# Image bandwidth of an acoustic ladder filter

## Result

A lossless periodic ladder has one series resonator and one shunt resonator per cell. Their static capacitances are $C_s$ and $C_p$. Each resonator has a series resonance (zero impedance) and, higher by the same spacing $D$, a parallel resonance (zero admittance). The parallel resonance of the shunt resonators coincides with the series resonance of the series resonators, at $f_0$. To leading order in $D/f_0$ the image passband is centred on $f_0$ and has the full width

$$\boxed{\Delta f=\frac{2D}{\sqrt{1+\dfrac{C_p}{4C_s}}}}$$

Below, $r=C_p/C_s$. The image passband is the set of frequencies at which a wave changes from cell to cell by a phase factor alone, with the band edges as its end points.

## Model and conventions

Time dependence is $e^{j\omega t}$, with $\omega=2\pi f$. A resonator is a static capacitance $C$ in parallel with a motional branch, which is an inductance $L$ in series with a capacitance $K$. With voltage $v$ and motional charge $q$,

$$L\ddot q+\frac{q}{K}=v,\qquad Q=Cv+q,$$

where $Q$ is the total charge. Put $\omega_s^2=1/(LK)$ and $\omega_p^2=\omega_s^2+1/(LC)$. Then $q=v/[L(\omega_s^2-\omega^2)]$, and the admittance is

$$Y=j\omega\frac{Q}{v}=j\omega C\,\frac{\omega_p^2-\omega^2}{\omega_s^2-\omega^2}.$$

It vanishes at $\omega_p$ and diverges at $\omega_s$, so these are the parallel and series resonances.

The series resonators have their resonances at $f_0$ and $f_0+D$, the shunt resonators at $f_0-D$ and $f_0$, with $0<D<f_0$. Define

$$W=f^2-f_0^2,\qquad a=(f_0+D)^2-f_0^2=D(2f_0+D),\qquad b=f_0^2-(f_0-D)^2=D(2f_0-D).$$

## First derivation: image parameters

Let $Z_s$ be the impedance of a series resonator and $Y_p$ the admittance of a shunt resonator. Cut the chain through the middle of each series impedance. The symmetric T section between two cuts has the transfer matrix

$$\begin{pmatrix}1&Z_s/2\\0&1\end{pmatrix}\begin{pmatrix}1&0\\Y_p&1\end{pmatrix}\begin{pmatrix}1&Z_s/2\\0&1\end{pmatrix}
=\begin{pmatrix}1+\tfrac12Z_sY_p&Z_s\left(1+\tfrac14Z_sY_p\right)\\Y_p&1+\tfrac12Z_sY_p\end{pmatrix}.$$

Its determinant is 1, so its eigenvalues are $e^{\pm\gamma}$, and half its trace gives

$$\cosh\gamma=1+\tfrac12Z_sY_p .$$

Without loss $Z_sY_p$ is real. The image constant $\gamma$ is therefore purely imaginary when $-1\le\cosh\gamma\le1$, that is, when

$$-4\le Z_sY_p\le0 .$$

The admittance formula, applied to both resonators, gives

$$Z_sY_p=r\,\frac{W^2}{(W-a)(W+b)} .$$

For $W>a$ or $W<-b$ this is positive, which means a stopband. The passband thus lies between $f_0-D$ and $f_0+D$.

Now set $f=f_0+yD$ and let $D/f_0\to0$ at fixed $y$. Then $W/(2f_0D)\to y$, while $a/(2f_0D)$ and $b/(2f_0D)$ tend to 1. Hence

$$Z_sY_p\to-\,\frac{r\,y^2}{1-y^2},\qquad |y|<1 .$$

The upper limit $Z_sY_p\le0$ is met throughout this interval. At $y=0$ both $Z_s$ and $Y_p$ vanish, the transfer matrix is the identity, and no gap divides the band. The lower limit requires

$$r\,y^2\le4(1-y^2)\quad\Longrightarrow\quad y^2\le\frac{4}{4+r}=\frac{1}{1+r/4}.$$

The edges are $f_0\pm D/\sqrt{1+r/4}$, and their distance is the stated width. $\blacksquare$

## Second derivation: normal modes of the chain

This route uses the motional charges as coordinates and finds the frequencies that belong to a real phase step $\theta$ per cell.

Let the node voltages be $V_n=Ve^{-jn\theta}$. At node $n=0$ let $p$ be the motional charge of the shunt resonator and $q$ that of the series resonator leading to the next node. With $u=1-e^{-j\theta}$ the voltage across this series resonator is $uV$. The oscillating charge leaving the node sums to zero:

$$C_pV+p+u^*(C_suV+q)=0 .$$

With $\sigma=|u|^2=4\sin^2(\theta/2)$ this gives

$$V=-\frac{p+u^*q}{C_p+\sigma C_s}.$$

Let $L_p,K_p$ and $L_s,K_s$ be the motional elements of the shunt and series resonators. Their equations of motion become

$$\omega^2L_p\,p=\frac{p}{K_p}+\frac{p+u^*q}{C_p+\sigma C_s},\qquad
\omega^2L_s\,q=\frac{q}{K_s}+\frac{u\,(p+u^*q)}{C_p+\sigma C_s}.$$

Take $\sqrt{L_p}\,p$ and $\sqrt{L_s}\,q$ as new coordinates, divide by $4\pi^2$, and use $1/(L_pC_p)=4\pi^2b$ and $1/(L_sC_s)=4\pi^2a$. With

$$t=\frac{\sigma}{r+\sigma}$$

the allowed values of $W$ are the eigenvalues of the Hermitian matrix

$$\begin{pmatrix}-bt&g^*\\g&at\end{pmatrix},\qquad |g|^2=ab\,t(1-t).$$

The first diagonal entry arises as $-b+b(1-t)$, because the series resonance of the shunt resonator lies at $W=-b$. The characteristic equation is

$$W^2-(a-b)\,t\,W-ab\,t=0 .$$

To leading order in $D/f_0$, $a=b=2f_0D$ and $W=2f_0(f-f_0)$, so

$$f=f_0\pm D\sqrt t .$$

As $\theta$ runs from 0 to $\pi$, $\sigma$ rises from 0 to 4 and $t$ rises from 0 to $4/(4+r)$. The two branches meet at $f_0$ and together fill the interval

$$|f-f_0|\le D\sqrt{\frac{4}{4+r}}=\frac{D}{\sqrt{1+r/4}} .$$

Its full width is again the stated one. $\blacksquare$

Compared with $r=1$, the capacitance ratio $r=4$ keeps both branches closer to $f_0$ at every phase step $\theta>0$. The curves show the leading-order frequencies $f_0\pm D\sqrt t$, measured from $f_0$ in units of the spacing $D$. At $\theta=\pi$ they reach the band edges, $\pm$0.894 for $r=1$ and $\pm$0.707 for $r=4$.

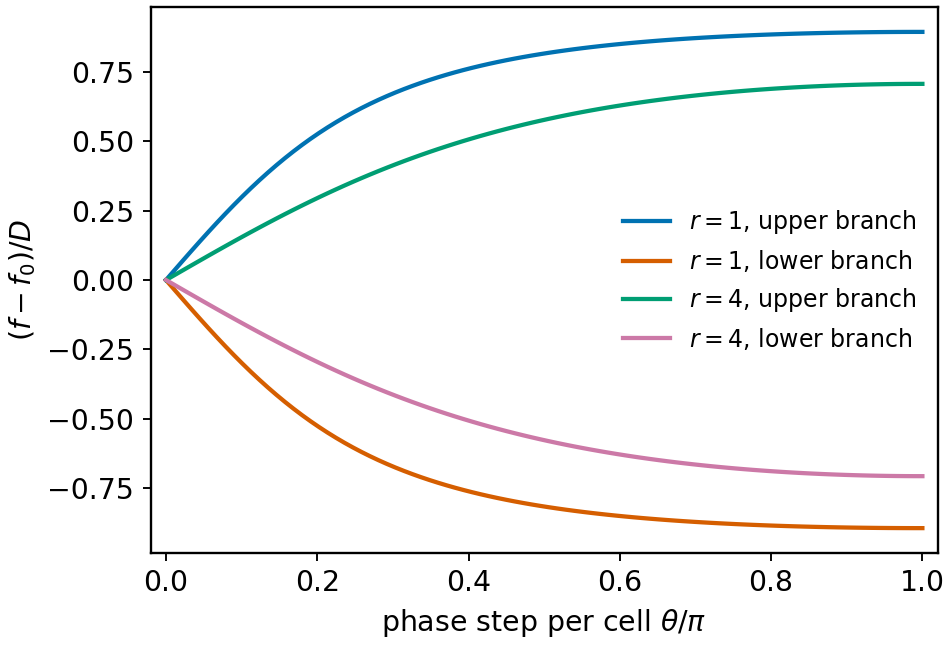

## Correction for finite spacing

The characteristic equation holds before $D/f_0$ is taken as small. Solved for $t$, it reads

$$\frac1t-1=\frac{(a-W)(b+W)}{W^2}.$$

Between $-b$ and $a$ the right side falls as $W$ moves away from zero in either direction, so the band edges belong to the largest value, $t_0=4/(4+r)$. With $d=D/f_0$ they are

$$\frac{W_\pm}{f_0^2}=d^2t_0\pm2d\sqrt{t_0}\,\sqrt{1-\tfrac14d^2(1-t_0)} .$$

Reversing the sign of $d$ exchanges the two edges, so the width is odd in $d$. Expanding $f_\pm=\sqrt{f_0^2+W_\pm}$ to third order gives

$$f_+-f_-=2D\sqrt{t_0}\left[1-\frac{1-t_0}{8}\,\frac{D^2}{f_0^2}+O\!\left(\frac{D^4}{f_0^4}\right)\right].$$

## Model ladder at 5 GHz

Consider a model of a lithium niobate plate-wave ladder with $f_0=$ 5 GHz. The spacing $D=$ 250 MHz and the capacitances $C_s=$ 0.5 pF and $C_p=$ 1 pF are assumed, so the results belong to the model and not to the material.

The boxed formula gives $\Delta f=$ 408 MHz, with edges at 4.796 GHz and 5.204 GHz. Solving $Z_sY_p=-4$ with the unexpanded resonator admittances gives 408.21 MHz. The boxed formula, 408.25 MHz to the same number of figures, exceeds this by a fraction 1.0 × 10⁻⁴.

## Bandwidth against attenuation

For $D\ll|f-f_0|\ll f_0$ the product $Z_sY_p$ tends to $r$. The image attenuation per cell then tends to $\gamma_\infty$, where

$$\cosh\gamma_\infty=1+\frac r2,\qquad \sinh^2\frac{\gamma_\infty}{2}=\frac r4 .$$

Inserted in the boxed formula, this gives

$$\Delta f=\frac{2D}{\cosh(\gamma_\infty/2)} .$$

At fixed $D$, a larger capacitance ratio therefore raises the attenuation per cell and narrows the passband. For the assumed $D$ of the model ladder:

| $C_p/C_s$ | $\Delta f$ (MHz) | $\gamma_\infty$ per cell (dB) |
|---:|---:|---:|
| 1 | 447 | 8.36 |
| 2 | 408 | 11.4 |
| 4 | 354 | 15.3 |

## What each route assumes

**Both routes** assume linear, lossless resonators with one motional branch each, identical cells, equal spacings $D$, the stated alignment at $f_0$, and no coupling between resonators other than through the circuit nodes. The boxed formula also takes the leading order in $D/f_0$.

**The image-parameter route** needs the resonators only as one-ports with the given admittance. It makes no use of their internal coordinates. It fixes the frequency, finds the propagation constant of one T section, and asks when that constant is imaginary.

**The normal-mode route** needs the internal equation of motion, with positive $L$, $K$ and $C$, and an unbounded chain or one closed into a ring with many cells. It fixes a real phase step and finds the frequencies as eigenvalues. It uses neither a transfer matrix nor an image section.